# Rate–quality scaling for plasma-grown diamond

## Statement

Consider a model diamond surface that grows from a plasma by way of carbon-bearing adsorbates. Let $q$ be the number of adsorbates per unit area and $[\mathrm H]$ the number density of hydrogen atoms in the gas at the surface. Hydrogen atoms convert adsorbates into lattice carbon at the rate $G=k[\mathrm H]q$ per unit area, and encounters of two adsorbates create defects at the rate $R=k_2q^2$ per unit area. The defect fraction $X=R/G$ is then

$$X=\frac{k_2\,G}{k^2[\mathrm H]^2}. \tag{1}$$

If the crystal quality is specified by an upper limit $X\le X_*$, the largest permitted incorporation rate $G_*$ and the corresponding growth velocity $v_*$ are

$$G_*=\frac{k^2X_*}{k_2}\,[\mathrm H]^2,\qquad v_*=\frac{k^2X_*(1+2X_*)}{k_2\,n_c}\,[\mathrm H]^2, \tag{2}$$

where $n_c$ is the number of carbon atoms per unit volume of the deposit. **At fixed quality and fixed surface temperature, the permitted growth rate scales as the square of the atomic hydrogen density.**

Equation (2) holds in the steady state under premises P1–P6 below, for

$$[\mathrm H]<H_c=\frac{k_2N_s}{kX_*}, \tag{3}$$

where $N_s$ is the number of adsorption sites per unit area. To reach $v_*$, the carbon supply has to be raised together with $[\mathrm H]$, according to equation (13). With the further premises P7 and P8, $v_*$ is proportional to the square of the absorbed microwave power density.

## Premises and conventions

All densities count particles. The rates $G$ and $R$ count events per unit area and time, so $k$ has the dimension of volume per time and $k_2$ that of area per time.

**P1. Surface.** The surface is flat and uniform. It carries $N_s$ sites per unit area, each with $z$ nearest neighbours. A site holds at most one adsorbate, and an adsorbate contains one carbon atom. The coverage is $\theta=q/N_s$. Growth renews the sites, so $N_s$ is constant. The surface temperature $T$ is held fixed, and the rate constants $k$, $k_d$ and $\nu$ introduced below are independent of the gas composition and of the coverage.

**P2. Supply and desorption.** Adsorbates arrive at the rate $J(1-\theta)$ per unit area, where the supply $J>0$ is the rate at which they would attach to an empty surface. Each adsorbate desorbs with probability $k_d$ per unit time. The quantities $J$ and $[\mathrm H]$ are independent controls, constant during a run.

**P3. Incorporation.** An adsorbate becomes a regular lattice atom through a step that is first order in atomic hydrogen. Its probability per unit time is $k[\mathrm H]$.

**P4. Random mixing.** The adsorbates are distributed at random: each site is occupied with probability $\theta$, independently of the other sites.

**P5. Defect formation.** A pair of adsorbates on neighbouring sites turns into one defect with probability $\nu$ per unit time. This step takes both adsorbates out of the adsorbed layer and buries their carbon atoms. It does not involve hydrogen atoms. The model has no other source of defects, and a defect once formed remains in the crystal.

**P6. Deposit.** The deposit contains $n_c$ carbon atoms per unit volume, those in defects included, whatever its defect content.

The defect fraction $X$ is the number of defects per regularly incorporated carbon atom. "Fixed quality" means a fixed value of $X$.

## Derivation

### Step 1. The two rate laws

By P3, each of the $q$ adsorbates on a unit area is incorporated with probability $k[\mathrm H]$ per unit time. Hence

$$G=k[\mathrm H]\,q. \tag{4}$$

To count encounters, note that a unit area contains $zN_s/2$ pairs of neighbouring sites; the factor $1/2$ prevents each pair from being counted from both ends. By P4, both sites of a given pair are occupied with probability $\theta^2$. There are thus $zN_s\theta^2/2$ adsorbate pairs per unit area, and by P5 each reacts at the rate $\nu$:

$$R=\frac{z\nu N_s}{2}\,\theta^2=k_2q^2,\qquad k_2=\frac{z\nu}{2N_s}. \tag{5}$$

With this convention $k_2q^2$ counts defects. The rate at which the same process removes adsorbates is $2k_2q^2$.

### Step 2. Growth velocity and defect density

Carbon enters the solid through regular incorporation, one atom per event, and through defect formation, two atoms per event. The total carbon flux into the solid is $G+2R=G(1+2X)$. By P6 the surface advances at the velocity

$$v=\frac{G\,(1+2X)}{n_c}. \tag{6}$$

In a time $t$, a unit area gains a layer of thickness $vt$ that contains $Rt$ defects. The number of defects per unit volume is therefore

$$n_d=\frac{R}{v}=n_c\,\frac{X}{1+2X}. \tag{7}$$

The right side increases strictly with $X$. A limit on $X$ is consequently equivalent to a limit on $n_d$, and also to a limit on $n_d/n_c$, the number of defects per deposited atom. The exponent in (2) does not depend on which of these three measures defines the quality.

### Step 3. The steady state exists, is unique and is stable

Adding the gain and the three losses of adsorbates gives

$$\frac{dq}{dt}=J\left(1-\frac{q}{N_s}\right)-k_dq-k[\mathrm H]q-2k_2q^2. \tag{8}$$

With the abbreviation $\lambda=k_d+k[\mathrm H]+J/N_s$, the right side is $\Phi(q)=J-\lambda q-2k_2q^2$. This function decreases strictly for $q\ge0$. It is positive on the empty surface, where $\Phi(0)=J$, and negative on the full surface, where $\Phi(N_s)=-(k_d+k[\mathrm H])N_s-2k_2N_s^2$. It therefore has a single zero $q_s$ between $0$ and $N_s$. The quadratic formula gives

$$q_s=\frac{\Delta-\lambda}{4k_2}=\frac{2J}{\lambda+\Delta},\qquad \Delta=\sqrt{\lambda^2+8k_2J}=\lambda+4k_2q_s. \tag{9}$$

To examine stability, write $q=q_s+u$. Since $\Phi(q_s)=0$ and $\Phi'(q_s)=-\Delta$, equation (8) becomes

$$\frac{du}{dt}=-\Delta\,u-2k_2u^2.$$

For $u\ne0$, the reciprocal $1/u$ obeys the linear equation $d(1/u)/dt=\Delta/u+2k_2$. Solving it with the initial value $u_0$ gives

$$u(t)=\frac{u_0\,e^{-\Delta t}}{1+(2k_2u_0/\Delta)\left(1-e^{-\Delta t}\right)}.$$

Any initial coverage has $u_0\ge-q_s$, and (9) shows that $2k_2q_s/\Delta<1/2$. The denominator thus stays above $1/2$, and $u$ decays to zero with the time constant $\tau=1/\Delta$. Every initial coverage relaxes to $q_s$. From here on the surface is in this steady state, and $q$ stands for $q_s$.

### Step 4. The supply controls the coverage

Differentiate the condition $\Phi=0$ with respect to $J$ at fixed $[\mathrm H]$. The partial derivatives are $\partial\Phi/\partial J=1-\theta$ and $\partial\Phi/\partial q=-\Delta$, so

$$\frac{\partial q}{\partial J}=\frac{1-\theta}{\Delta}>0. \tag{10}$$

As $J\to0$, equation (9) gives $q\to0$. For large $J$, write the steady balance as

$$1-\theta=\frac{(k_d+k[\mathrm H])\,q+2k_2q^2}{J}. \tag{11}$$

The numerator is bounded because $q<N_s$, so $\theta\to1$ as $J\to\infty$. Each value of $q$ between $0$ and $N_s$ is therefore produced by one value of the supply. By (4), the same is true of each incorporation rate between $0$ and $k[\mathrm H]N_s$. This allows $G$ to replace $J$ as the independent variable.

### Step 5. Elimination of the adsorbate density

Dividing (5) by (4) gives

$$X=\frac{k_2q^2}{k[\mathrm H]q}=\frac{k_2\,q}{k[\mathrm H]}. \tag{12}$$

By (4), the adsorbate density needed to sustain the rate $G$ is $q=G/(k[\mathrm H])$. Inserting it in (12) yields

$$X=\frac{k_2}{k[\mathrm H]}\cdot\frac{G}{k[\mathrm H]}=\frac{k_2\,G}{k^2[\mathrm H]^2},$$

which is (1).

The two factors of $[\mathrm H]$ have separate origins. At a given adsorbate density, more hydrogen makes incorporation faster relative to encounters; this is the factor in (12). At a given growth rate, more hydrogen also lowers the adsorbate density, and with it the probability that an adsorbate has a neighbour. The supply $J$ and the desorption constant $k_d$ have dropped out, because they act on $G$ and $R$ through $q$ and in no other way.

### Step 6. The permitted growth rate

At fixed $[\mathrm H]$, equation (1) makes $X$ proportional to $G$. The requirement $X\le X_*$ is therefore equivalent to

$$G\le\frac{k^2X_*}{k_2}\,[\mathrm H]^2=G_*.$$

Solving (1) for $G$ and substituting in (6) gives

$$v=\frac{k^2[\mathrm H]^2}{k_2\,n_c}\,X(1+2X).$$

This expression increases strictly with $X$, so its largest permitted value is reached at $X=X_*$. That value is $v_*$ in (2). For a prescribed velocity, the same relation is a quadratic equation for $X$, with the positive root

$$X=\frac{2Y}{1+\sqrt{1+8Y}},\qquad Y=\frac{k_2\,n_c\,v}{k^2[\mathrm H]^2}.$$

Runs with the same value of $v/[\mathrm H]^2$ thus have the same defect fraction.

### Step 7. Attainability and range

It remains to show that a supply exists which realises the limit. By (12), the quality $X_*$ corresponds to

$$q_*=\frac{kX_*}{k_2}\,[\mathrm H],\qquad \theta_*=\frac{q_*}{N_s}=\frac{[\mathrm H]}{H_c},$$

with $H_c$ defined in (3). Along a line of constant quality, the adsorbate density and the incorporation probability per unit time each grow in proportion to $[\mathrm H]$, and their product is the quadratic law.

By Step 4, the density $q_*$ can be reached when $\theta_*<1$, which is condition (3). The required supply follows from (11) on using $2k_2q_*^2=2X_*k[\mathrm H]q_*$:

$$J_*=\frac{kX_*[\mathrm H]}{k_2}\cdot\frac{k_d+(1+2X_*)\,k[\mathrm H]}{1-[\mathrm H]/H_c}. \tag{13}$$

This supply is finite and positive for $0<[\mathrm H]<H_c$, which completes the proof of (2) and (3).

For $[\mathrm H]\ge H_c$, equation (12) and $q<N_s$ give $X<k_2N_s/(k[\mathrm H])\le X_*$ for any supply. The quality requirement then imposes no restriction, and the incorporation rate is bounded by the number of sites, $G<k[\mathrm H]N_s$. This linear bound and the quadratic bound $G_*$ coincide at $[\mathrm H]=H_c$.

## Consequences

### Raising the hydrogen density at fixed supply

Equation (2) describes a path on which $J$ follows (13). The response at constant $J$ is different. Differentiating $\Phi=0$ with respect to $[\mathrm H]$ gives $\partial q/\partial[\mathrm H]=-kq/\Delta$. With (4) and (12), the logarithmic derivatives are

$$\left(\frac{\partial\ln G}{\partial\ln[\mathrm H]}\right)_J=1-\frac{k[\mathrm H]}{\Delta},\qquad \left(\frac{\partial\ln X}{\partial\ln[\mathrm H]}\right)_J=-1-\frac{k[\mathrm H]}{\Delta}. \tag{14}$$

Since $\Delta>\lambda>k[\mathrm H]$, the first lies between $0$ and $1$, and the second between $-2$ and $-1$. At fixed supply, additional hydrogen raises the incorporation rate less than proportionally and lowers the defect fraction more than proportionally. The two derivatives differ by $2$, as (1) requires. Increasing $J$ until $X$ returns to $X_*$ converts the gain in quality into growth rate.

### How the exponent follows from the reaction orders

Replace (4) and (5) by the power laws $G=A[\mathrm H]^aq$ and $R=B[\mathrm H]^bq^m$, with constants $A$ and $B$ and with $m>1$. Then $X=(B/A)[\mathrm H]^{b-a}q^{m-1}$. At fixed $X$ the adsorbate density varies as $[\mathrm H]^{(a-b)/(m-1)}$, so that, as long as $q<N_s$,

$$G_*\propto[\mathrm H]^{\,a+(a-b)/(m-1)}=[\mathrm H]^{(am-b)/(m-1)}.$$

Premises P3–P5 correspond to $a=1$, $b=0$ and $m=2$, and give the exponent $2$. A pair reaction that itself needed one hydrogen atom, $b=1$, would give the exponent $1$. A defect formed from three adsorbates without hydrogen, $m=3$, would give $3/2$.

### Scaling with microwave power density

Two further premises connect the hydrogen density to the absorbed power.

**P7. Recombination.** The gas at the surface is ideal and has the temperature $T$. Hydrogen atoms of mass $m_{\mathrm H}$ arrive with the Maxwell distribution that belongs to $T$ and $[\mathrm H]$. A fixed fraction $\gamma$ of them recombine at the surface, each releasing the energy $\varepsilon$.

**P8. Power balance.** The plasma absorbs the microwave power $w$ per unit volume in a column of fixed height $L$ above the surface. A fixed fraction $\eta$ of this power reaches the surface as recombination energy.

Let $c_z$ be the velocity component towards the surface and $\sigma^2=k_BT/m_{\mathrm H}$ its variance, with $k_B$ the Boltzmann constant. The flux of arriving atoms is

$$[\mathrm H]\int_0^\infty \frac{c_z\,e^{-c_z^2/2\sigma^2}}{\sqrt{2\pi\sigma^2}}\,dc_z=\frac{[\mathrm H]\,\sigma}{\sqrt{2\pi}}=\frac{\bar c\,[\mathrm H]}{4},\qquad \bar c=\sqrt{\frac{8k_BT}{\pi m_{\mathrm H}}}.$$

By P7 and P8, the recombination heat per unit area and time is

$$Q=\frac{\gamma\,\varepsilon\,\bar c}{4}\,[\mathrm H]=\eta\,wL. \tag{15}$$

The hydrogen density is thus proportional to $w$. Substituting $[\mathrm H]=4\eta wL/(\gamma\varepsilon\bar c)$ in (2) gives

$$v_*=\frac{k^2X_*(1+2X_*)}{k_2\,n_c}\left(\frac{4\eta L}{\gamma\,\varepsilon\,\bar c}\right)^2w^2. \tag{16}$$

Under P1–P8 and condition (3), doubling the power density permits four times the growth velocity at the same quality. It also doubles the recombination heat that must be removed to keep $T$ fixed. The absorbed energy per unit volume of crystal, $wL/v_*$, is proportional to $1/w$ and is halved.

## Numerical illustration

A layer is to be grown in a high-power-density microwave plasma at 50 µm per hour, that is 13.9 nm/s, with a defect fraction $X_*$ of 10⁻⁵. The surface temperature is 1200 K, the gas pressure $p$ is 25 kPa, and the mass of a hydrogen atom is 1.008 amu. The parameters in the following table are all assumed. They define a model crystal and a model reactor, and the results are those of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Carbon density of the deposit | $n_c$ | 1.8 × 10²³ cm⁻³ |
| Site density | $N_s$ | 1.5 × 10¹⁵ cm⁻² |
| Neighbours per site | $z$ | 4 |
| Reaction frequency of a pair | $\nu$ | 100 s⁻¹ |
| Incorporation constant | $k$ | 5 × 10⁻¹² cm³/s |
| Desorption constant | $k_d$ | 10⁴ s⁻¹ |
| Recombination probability | $\gamma$ | 0.1 |
| Energy released per atom | $\varepsilon$ | 2 eV |
| Power fraction returned by recombination | $\eta$ | 0.2 |
| Height of the plasma column | $L$ | 2 cm |

**Required hydrogen density.** Equation (5) gives $k_2$ = 1.33 × 10⁻¹³ cm²/s. By (6), the prescribed velocity and quality correspond to $G$ = 2.50 × 10¹⁷ cm⁻² s⁻¹, and by (7) the layer contains 1.80 × 10¹⁸ defects per cm³. Solving (1) for the hydrogen density gives the smallest value that meets the specification,

$$[\mathrm H]_0=\frac1k\sqrt{\frac{k_2G}{X_*}},$$

which is 1.15 × 10¹⁶ cm⁻³. This is 0.765 % of the total gas density $p/(k_BT)$ of 1.51 × 10¹⁸ cm⁻³.

**State of the surface.** The adsorbate density is 4.33 × 10¹² cm⁻², a coverage of 0.289 %. Equation (13) requires a supply of 2.94 × 10¹⁷ cm⁻² s⁻¹. The relaxation time $\tau$ is 1.47 × 10⁻⁵ s, less than a hundredth of the time $N_s/(n_cv)$ = 0.00600 s needed to deposit one layer of sites. The limit $H_c$ is 4.00 × 10¹⁸ cm⁻³. It exceeds the total gas density, so condition (3) holds for any hydrogen density possible at this pressure and temperature.

**Power.** The mean speed $\bar c$ is 5020 m/s. By (15), the recombination heat is 46.4 W/cm² and the absorbed power density is 116 W/cm³.

**Changing the operating point.** At fixed supply, the logarithmic derivatives (14) at this point are 0.150 for $G$ and −1.85 for $X$. The first three rows of the next table instead keep the quality fixed, with the supply adjusted according to (13). The last row keeps the hydrogen density at $[\mathrm H]_0$ and reaches the velocity of the third row by raising the supply; its defect fraction follows from Step 6, its coverage from (12) and its supply from (11).

| $[\mathrm H]/[\mathrm H]_0$ | $w$ (W/cm³) | $J$ (cm⁻² s⁻¹) | $\theta$ (%) | $v$ (µm per hour) | $X$ |
|---|---|---|---|---|---|
| 1/2 | 58.1 | 8.43 × 10¹⁶ | 0.144 | 12.5 | 10⁻⁵ |
| 1 | 116 | 2.94 × 10¹⁷ | 0.289 | 50 | 10⁻⁵ |
| 2 | 232 | 1.09 × 10¹⁸ | 0.577 | 200 | 10⁻⁵ |
| 1 | 116 | 1.19 × 10¹⁸ | 1.15 | 200 | 4.00 × 10⁻⁵ |

Raising the velocity from 50 to 200 µm per hour at unchanged power density multiplies the defect fraction by 4.00. The same velocity is reached at unchanged quality when the hydrogen density is doubled, at a power density of 232 W/cm³, and the supply is multiplied by 3.72.

The limit $v_*$ of Step 6 is plotted against $[\mathrm H]$ for $X_*$ = 10⁻⁵ and the assumed parameters; on logarithmic axes it is a line of slope 2, and only points on or below it meet the specification. The other two curves give the velocity from (6) and (9) at the fixed supplies 2.94 × 10¹⁷ and 1.09 × 10¹⁸ cm⁻² s⁻¹, and cross the line at $[\mathrm H]_0$ and $2[\mathrm H]_0$, respectively. Beyond the crossing they level off, so additional hydrogen improves the quality but adds little speed unless the supply is raised with it.

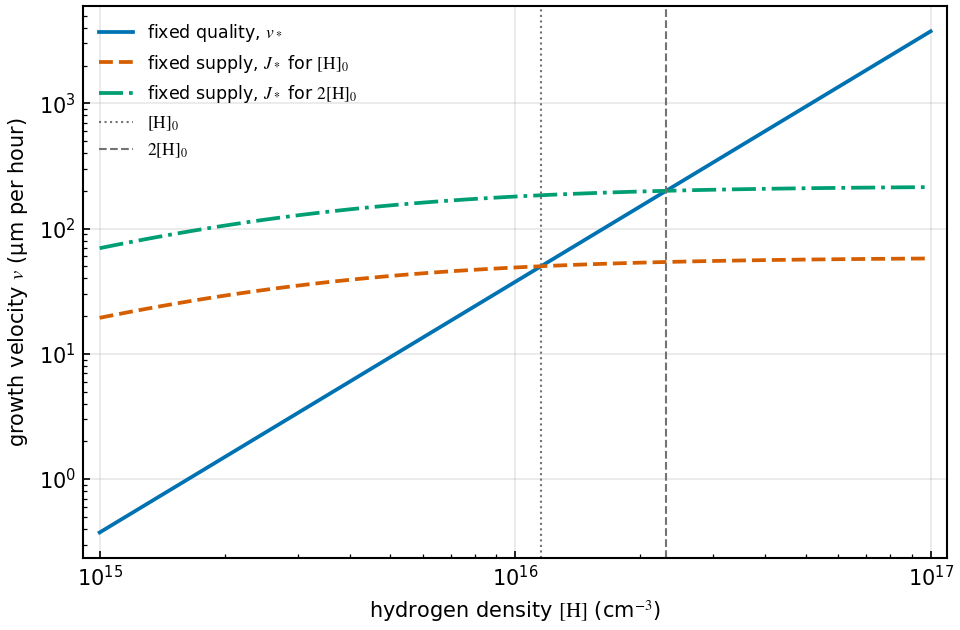

